Druyvesteyn distribution in atomic nitrogen: worked problem

PROBLEM

A model afterglow gas consists of nitrogen atoms at rest. A weak uniform field keeps its free electrons in a steady state. The data are:

- reduced field E/N = 0.5 Td, where 1 Td = 10⁻²¹ V m²
- gas density N = 10²² m⁻³
- atomic mass M = 14.007 amu
- assumed cross section σ = 10⁻¹⁹ m², independent of energy

Electrons collide elastically with the atoms and in no other way. Scattering is isotropic in the centre-of-mass frame, so σ is both the total and the momentum-transfer cross section.

(a) Find the mean free path L, the field E and the energy eEL.
(b) Derive the electron energy distribution and find its width.
(c) Find the mean electron energy.
(d) Find the drift speed, and check that the power gained from the field equals the power lost in collisions.
(e) Find the fraction of electrons above 1 eV. Compare it with a Maxwellian of the same mean energy.

CONVENTIONS

The elementary charge e is positive, m is the electron mass, v is the speed and u = mv²/2 is the kinetic energy. The z axis points along the force on an electron, which has magnitude eE. The angle θ lies between the velocity and this axis. The function f0(u) is normalised by

∫₀^∞ √u f0(u) du = 1,

so √u f0(u) du is the fraction of electrons with energy between u and u + du. Angle brackets denote averages over all electrons.

SOLUTION

(a) Mean free path and field

L = 1/(Nσ) = 1/(10²² m⁻³ × 10⁻¹⁹ m²) = 1 mm

E = (E/N) N = 0.5 × 10⁻²¹ V m² × 10²² m⁻³ = 5 V/m

eEL = 5 meV

This is the energy that an electron gains when it moves one mean free path along the force. Since EL = (E/N)/σ, the gas density cancels from eEL.

(b) The distribution

Step 1: two-term expansion. The velocity distribution is written as

f(v, θ) = F0(v) + F1(v) cos θ,     (1)

and higher angular terms are dropped. F0 holds the number of electrons at each speed, and F1 holds their drift.

Step 2: momentum. In a uniform steady state, the Boltzmann equation sets (eE/m) ∂f/∂v_z equal to the collision term. An electron collides at the rate v/L. To leading order in m/M, isotropic scattering removes the cos θ part at this same rate. The terms proportional to cos θ therefore give

(eE/m) dF0/dv = −(v/L) F1,

F1 = −(eEL/(mv)) dF0/dv.     (2)

Step 3: energy loss per collision. For scattering through the centre-of-mass angle χ from an atom at rest, the electron loses the fraction

2mM(1 − cos χ)/(m + M)²

of its energy. The average of cos χ over isotropic scattering is zero. The mean fractional loss is then 2mM/(m + M)², which is 2m/M to leading order in m/M. Since u is proportional to v², the mean drop in speed per collision is (m/M)v.

Step 4: balance of fluxes. Consider a sphere of radius v in velocity space. The field carries electrons outward through its surface at the rate

(eE/m) v² ∫ f cos θ dΩ = (4π/3)(eE/m) v² F1.

Collisions carry electrons inward. The rate is the number per unit speed, 4πv²F0, times the collision rate v/L, times the mean drop (m/M)v:

4π (m/M)(v⁴/L) F0.

In the steady state, the number of electrons inside the sphere is constant. No process creates or removes electrons, so the two rates are equal:

(eE/(3m)) F1 = (m/M)(v²/L) F0.     (3)

Step 5: solution. Inserting (2) into (3) gives

(1/F0) dF0/dv = −3m³v³/(M(eEL)²).

Integration over v gives

ln F0 = constant − 3m³v⁴/(4M(eEL)²).

Because m²v⁴/4 = u², this is

f0(u) = A exp[−(3m/M) u²/(eEL)²] = A exp(−u²/w²),

w = eEL √(M/(3m)).     (4)

This is the Druyvesteyn distribution. Its exponent is quadratic in energy, whereas that of a Maxwellian is linear.

Step 6: normalisation. With x = u/w, the averages below need the integrals

J(p) = ∫₀^∞ x^p exp(−x²) dx = ½ Γ((p + 1)/2),     (5)

which follow from the substitution s = x². The normalisation condition becomes A w^(3/2) J(1/2) = 1, so

A = 2/(w^(3/2) Γ(3/4)).

Numbers. The mass ratio is M/m = 2.553 × 10⁴, and therefore

w = 5 meV × √(2.553 × 10⁴/3) = 0.461 eV

A = 5.21 eV^(−3/2)

The energy distribution √u f0(u) has its maximum where 1/(2u) = 2u/w². The most probable energy is thus w/2 = 0.231 eV.

(c) Mean energy

The mean energy is

⟨u⟩ = ∫₀^∞ u^(3/2) f0 du = w J(3/2)/J(1/2) = w Γ(5/4)/Γ(3/4).

With w from (4),

⟨u⟩ = √(M/(3m)) eEL Γ(5/4)/Γ(3/4) = 0.427 √(M/m) eEL.     (6)

For the model gas,

⟨u⟩ = 0.427 × √(2.553 × 10⁴) × 5 meV = 0.341 eV.

The mean energy is 68.2 times eEL. This factor comes from the small energy loss per collision: equation (6) grows as √(M/m).

The size of the drift term follows from (3):

F1/F0 = (6m/M) u/(eEL).     (7)

At u = ⟨u⟩ this ratio is 0.0160, which is below 1/20. At a fixed value of u/w it scales as √(m/M).

(d) Drift speed and power balance

The drift speed is the average of v cos θ over the distribution (1):

v_d = ∫₀^∞ v³F1 dv / (3 ∫₀^∞ v²F0 dv).

Inserting (2) and integrating by parts, with v²F0 vanishing at both limits, gives

v_d = (2eEL/(3m)) ⟨1/v⟩.

From (5), with v = √(2u/m),

⟨1/v⟩ = √(m/(2w)) J(0)/J(1/2) = √(m/(2w)) √π/Γ(3/4).

The drift speed is therefore

v_d = (eEL/3) √(2/(mw)) √π/Γ(3/4) = 2110 m/s.     (8)

The field supplies each electron with the mean power

P_gain = eE v_d = 1.05 × 10⁴ eV/s.

An electron of energy u loses on average (2m/M)u per collision and collides at the rate v/L. The mean power lost is

P_loss = (2m/(ML)) ⟨uv⟩.

Equation (5) gives

⟨uv⟩ = w √(2w/m) J(2)/J(1/2) = w √(2w/m) √π/(2Γ(3/4)),

and hence

P_loss = 1.05 × 10⁴ eV/s.

The ratio of the two expressions is

P_gain/P_loss = M(eEL)²/(3m w²),

which equals 1 for the width w in (4). The energy balance thus confirms the factor 3 in the exponent.

(e) Electrons above 1 eV

Let u_t = 1 eV and t = (u_t/w)² = 4.70. The substitution s = u²/w² turns the fraction above u_t into

P_D = (1/Γ(3/4)) ∫ₜ^∞ s^(−1/4) exp(−s) ds = 0.482 %.

A Maxwellian with the same mean energy has f0 proportional to exp(−3u/(2⟨u⟩)), because its mean energy is 3/2 times its temperature in energy units. With z = 3u_t/(2⟨u⟩) = 4.40, its fraction above u_t is

P_M = (2/√π) ∫_z^∞ √s exp(−s) ds = erfc(√z) + 2√(z/π) exp(−z) = 3.22 %.

The Maxwellian places 6.67 times as many electrons above u_t, although both distributions have the same mean energy. A rate coefficient for a process with this threshold therefore depends on the shape of the distribution as well as on its mean.

The plot below shows f0(u) on a logarithmic scale for E/N = 0.5 Td and σ = 10⁻¹⁹ m², together with the Maxwellian of the same mean energy, 0.341 eV. The Maxwellian is a straight line and lies higher at both low and high energies, while the Druyvesteyn distribution is higher in between. Above u_t the Druyvesteyn curve bends further and further below the line.

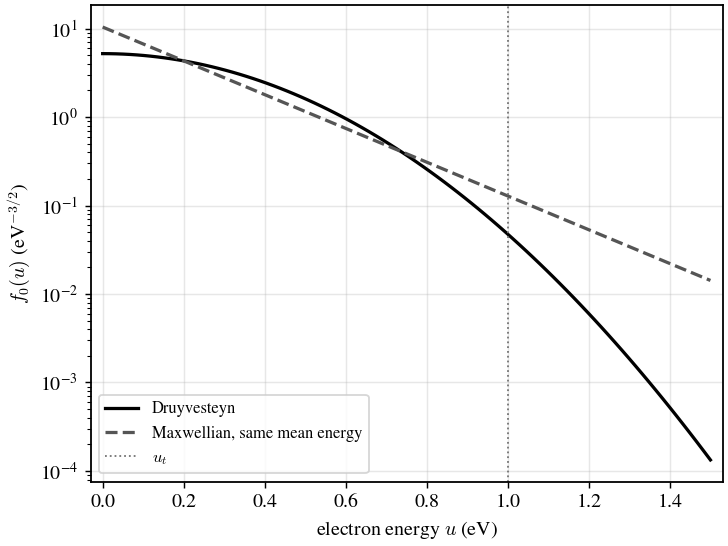

RESULTS

- Mean free path: L = 1 mm
- Energy gained along one mean free path: eEL = 5 meV
- Width of the distribution: w = 0.461 eV
- Mean energy: ⟨u⟩ = 0.341 eV
- Drift speed: v_d = 2110 m/s
- Fraction above 1 eV: 0.482 %

These values belong to the model with the assumed cross section. By (6), the mean energy is proportional to (E/N)/σ, so doubling σ at fixed E/N halves it.

Premises used: uniform steady state, atoms at rest, elastic electron–atom collisions as the sole collision process, isotropic scattering, constant σ, two angular terms, and leading order in m/M.